\section*{Temperature ripple during pulsed hot-carrier stress}

A transistor under pulsed stress heats during each pulse and cools after it. The problems below find how far its temperature swings and which temperature the hot carriers meet. At each \textbf{Predict}, cover the lines that follow and commit to an answer first.

\textbf{Premises and conventions.} The heated channel region is one thermal node at the temperature rise $\theta$ above a fixed ambient. Its thermal resistance $R_{\mathrm{th}}$ and heat capacity $C$ are constant. The dissipated power is $P$ for a time $t_a$ and zero for a time $t_b$, and this cycle repeats. We write
\begin{equation}
\tau=R_{\mathrm{th}}C,\qquad \Theta=R_{\mathrm{th}}P,\qquad a=e^{-t_a/\tau},\qquad b=e^{-t_b/\tau}.
\end{equation}
All times and $P$, $R_{\mathrm{th}}$, $C$ are positive, so $a$ and $b$ lie between 0 and 1. The ripple $\Delta$ is the largest minus the smallest value of $\theta$ in one cycle of the periodic state.

\subsection*{Problem 1: One pulse, one pause}

The pulse starts at $t=0$ with $\theta=\theta_0$. Find $\theta(t)$ during the pulse, and then during a pause that starts from $\theta_1$.

\textbf{Solution.} Stored heat changes at the rate of power in minus power out:
\begin{equation}
C\frac{d\theta}{dt}=P(t)-\frac{\theta}{R_{\mathrm{th}}}.
\label{eq:balance}
\end{equation}
With the power on, multiplication by $R_{\mathrm{th}}$ gives $\tau\,d\theta/dt=\Theta-\theta$.

\textbf{Predict.} Which quantity decays as a pure exponential during the pulse?

It is the distance $\Theta-\theta$ to the final value, since its rate of change is $-(\Theta-\theta)/\tau$. Hence
\begin{equation}
\theta(t)=\Theta+(\theta_0-\Theta)e^{-t/\tau}.
\label{eq:heat}
\end{equation}
During the pause the final value is zero. With $t$ counted from the start of the pause,
\begin{equation}
\theta(t)=\theta_1e^{-t/\tau}.
\label{eq:cool}
\end{equation}

\subsection*{Problem 2: The periodic state}

Show that repeated cycles lead to one periodic state, and find its temperatures at the two switching moments.

\textbf{Solution.} Let $\theta_n$ be the rise at the start of pulse $n$. Equation (\ref{eq:heat}) gives $\Theta(1-a)+a\theta_n$ at the end of the pulse. The pause multiplies this by $b$:
\begin{equation}
\theta_{n+1}=ab\,\theta_n+b(1-a)\Theta.
\end{equation}

\textbf{Predict.} By what factor does the distance from the periodic state change in one cycle?

Subtract the same equation written for the fixed point $\theta_{\min}$. The constant term cancels, and
\begin{equation}
\theta_{n+1}-\theta_{\min}=ab\,(\theta_n-\theta_{\min}).
\label{eq:settle}
\end{equation}
Because $ab<1$, every starting temperature leads to the same periodic state. Setting $\theta_{n+1}=\theta_n=\theta_{\min}$ in the cycle map, and using $\theta_{\min}=b\,\theta_{\max}$, we find
\begin{equation}
\theta_{\max}=\Theta\frac{1-a}{1-ab},\qquad
\theta_{\min}=\Theta\frac{b(1-a)}{1-ab}.
\label{eq:extremes}
\end{equation}
Since $b<1$, we have $1-a<1-ab$ and therefore $\theta_{\max}<\Theta$. The temperature thus rises throughout the pulse and falls throughout the pause, so these two values are the extremes of the cycle.

\subsection*{Problem 3: The ripple}

Find $\Delta$. Then find its form for slow thermal response, and the division of a fixed period that makes it largest.

\textbf{Solution.} Subtracting the two extremes gives
\begin{equation}
\Delta=R_{\mathrm{th}}P\,
\frac{\left(1-e^{-t_a/\tau}\right)\left(1-e^{-t_b/\tau}\right)}
{1-e^{-(t_a+t_b)/\tau}}.
\label{eq:ripple}
\end{equation}
Exchanging $t_a$ and $t_b$ leaves $\Delta$ unchanged.

Now let $\tau$ grow at fixed $\Theta$, $t_a$ and $t_b$. To leading order each bracket $1-e^{-z}$ becomes $z$, so
\begin{equation}
\lim_{\tau\to\infty}\tau\Delta=\Theta\,\frac{t_at_b}{t_a+t_b}.
\end{equation}
The ripple then falls as $1/\tau$. In the opposite limit $\tau\to0$ all three exponentials vanish and $\Delta\to\Theta$: the node reaches both final values in every cycle.

\textbf{Predict.} The period $t_a+t_b$, the power and $\tau$ are fixed. Which pulse length gives the largest ripple?

Multiply numerator and denominator of (\ref{eq:ripple}) by $e^{(t_a+t_b)/(2\tau)}$ and use $2\sinh u\sinh v=\cosh(u+v)-\cosh(u-v)$:
\begin{equation}
\Delta=\Theta\,
\frac{\cosh\frac{t_a+t_b}{2\tau}-\cosh\frac{t_a-t_b}{2\tau}}
{\sinh\frac{t_a+t_b}{2\tau}}.
\end{equation}
At fixed period the second hyperbolic cosine alone varies, and it is smallest at $t_a=t_b$. Pulse and pause of equal length therefore give the largest ripple,
\begin{equation}
\Delta_{\mathrm{eq}}=\Theta\tanh\frac{t_a+t_b}{4\tau}.
\label{eq:equal}
\end{equation}

\subsection*{Problem 4: Three mean temperatures}

Find the mean rise over the whole cycle, over the pulse, and over the pause.

\textbf{Solution.} Integrate the heat balance (\ref{eq:balance}) over one full cycle.

\textbf{Predict.} What does the storage term contribute?

It contributes zero, because $\theta$ returns to its starting value. The heat supplied, $Pt_a$, equals the heat removed, $\bar\theta(t_a+t_b)/R_{\mathrm{th}}$, so
\begin{equation}
\bar\theta=R_{\mathrm{th}}P\,\frac{t_a}{t_a+t_b}.
\label{eq:mean}
\end{equation}
The time constant has dropped out of the mean, though it remains in the ripple.

Over the pulse alone the node stores the heat $C\Delta$, and over the pause it releases the same amount:
\begin{equation}
C\Delta=Pt_a-\frac{\bar\theta_{\mathrm{on}}t_a}{R_{\mathrm{th}}},
\qquad
C\Delta=\frac{\bar\theta_{\mathrm{off}}t_b}{R_{\mathrm{th}}}.
\end{equation}
Solving for the two means yields
\begin{equation}
\bar\theta_{\mathrm{on}}=\Theta-\frac{\tau}{t_a}\Delta,
\qquad
\bar\theta_{\mathrm{off}}=\frac{\tau}{t_b}\Delta.
\label{eq:onoff}
\end{equation}

\textbf{Predict.} Is the pulse, on average, hotter than the pause?

Both phases run between the same two temperatures. The heating curve is concave, so its mean lies above the midpoint of the extremes. The cooling curve is convex, so its mean lies below that midpoint. Since $\bar\theta$ is a weighted mean of the two phase means,
\begin{equation}
\bar\theta_{\mathrm{off}}<\bar\theta<\bar\theta_{\mathrm{on}}.
\end{equation}

\subsection*{Problem 5: A nanosheet transistor under pulsed stress}

A model nanosheet transistor is stressed by pulses of 10~ns separated by pauses of 30~ns. Its assumed parameters are a power of 0.1~mW during the pulse, a thermal resistance of 500~K/mW and a thermal time constant of 20~ns. Find the extremes, the ripple and the means. Which mean temperature governs hot-carrier damage if the damage rate is zero in the pauses and linear in $\theta$ during the pulses?

\textbf{Solution.} Power held on without pauses would give the final rise $\Theta=$ 50~K.

\textbf{Predict.} Will the ripple be smaller or larger than the mean rise?

Equations (\ref{eq:extremes}), (\ref{eq:ripple}), (\ref{eq:mean}) and (\ref{eq:onoff}) give the following values.

\begin{center}
\begin{tabular}{lr}
\hline
Quantity & Value (K)\\
\hline
Largest rise $\theta_{\max}$ & 22.8\\
Smallest rise $\theta_{\min}$ & 5.08\\
Ripple $\Delta$ & 17.7\\
Mean over the cycle $\bar\theta$ & 12.5\\
Mean over the pulse $\bar\theta_{\mathrm{on}}$ & 14.6\\
Mean over the pause $\bar\theta_{\mathrm{off}}$ & 11.8\\
\hline
\end{tabular}
\end{center}

The ripple is larger than the mean rise. With the same period and power but pulse and pause of equal length, (\ref{eq:equal}) gives a still larger ripple of 23.1~K.

The periodic state is reached quickly. By (\ref{eq:settle}), three cycles reduce the initial distance from it to 0.25\,\% of its starting value.

For the damage, write the rate during a pulse as $r=r_0(1+\kappa\theta)$, with constants $r_0$ and $\kappa$. The coefficient $\kappa$ may have either sign.

\textbf{Predict.} Which entry of the table belongs in this rate?

The average over the pulse is
\begin{equation}
\frac{1}{t_a}\int_0^{t_a}r_0\left(1+\kappa\theta\right)dt
=r_0\left(1+\kappa\bar\theta_{\mathrm{on}}\right).
\end{equation}
The governing temperature is the mean over the pulse. Here it lies 2.15~K above the mean over the cycle. Putting $\bar\theta$ in its place would shift the computed rate by $-r_0\kappa(\bar\theta_{\mathrm{on}}-\bar\theta)$: the damage would be underestimated for $\kappa>0$ and overestimated for $\kappa<0$.

The plot below shows the extremes and the means over pulse and cycle against the thermal time constant $\tau$, with pulses of 10~ns, pauses of 30~ns and $\Theta=$ 50~K held fixed. As $\tau$ grows, both extremes close in on the constant mean $\bar\theta$, and $\bar\theta_{\mathrm{on}}$ falls towards it as well. The distinction between these two means therefore matters most when the thermal response is fast.

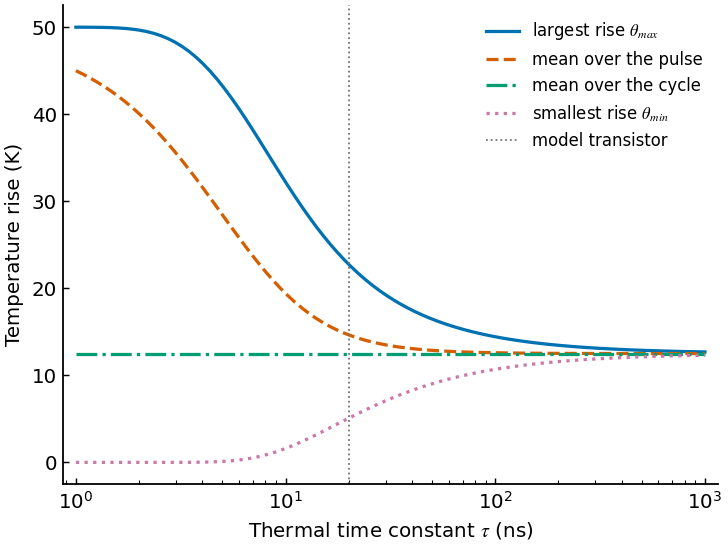

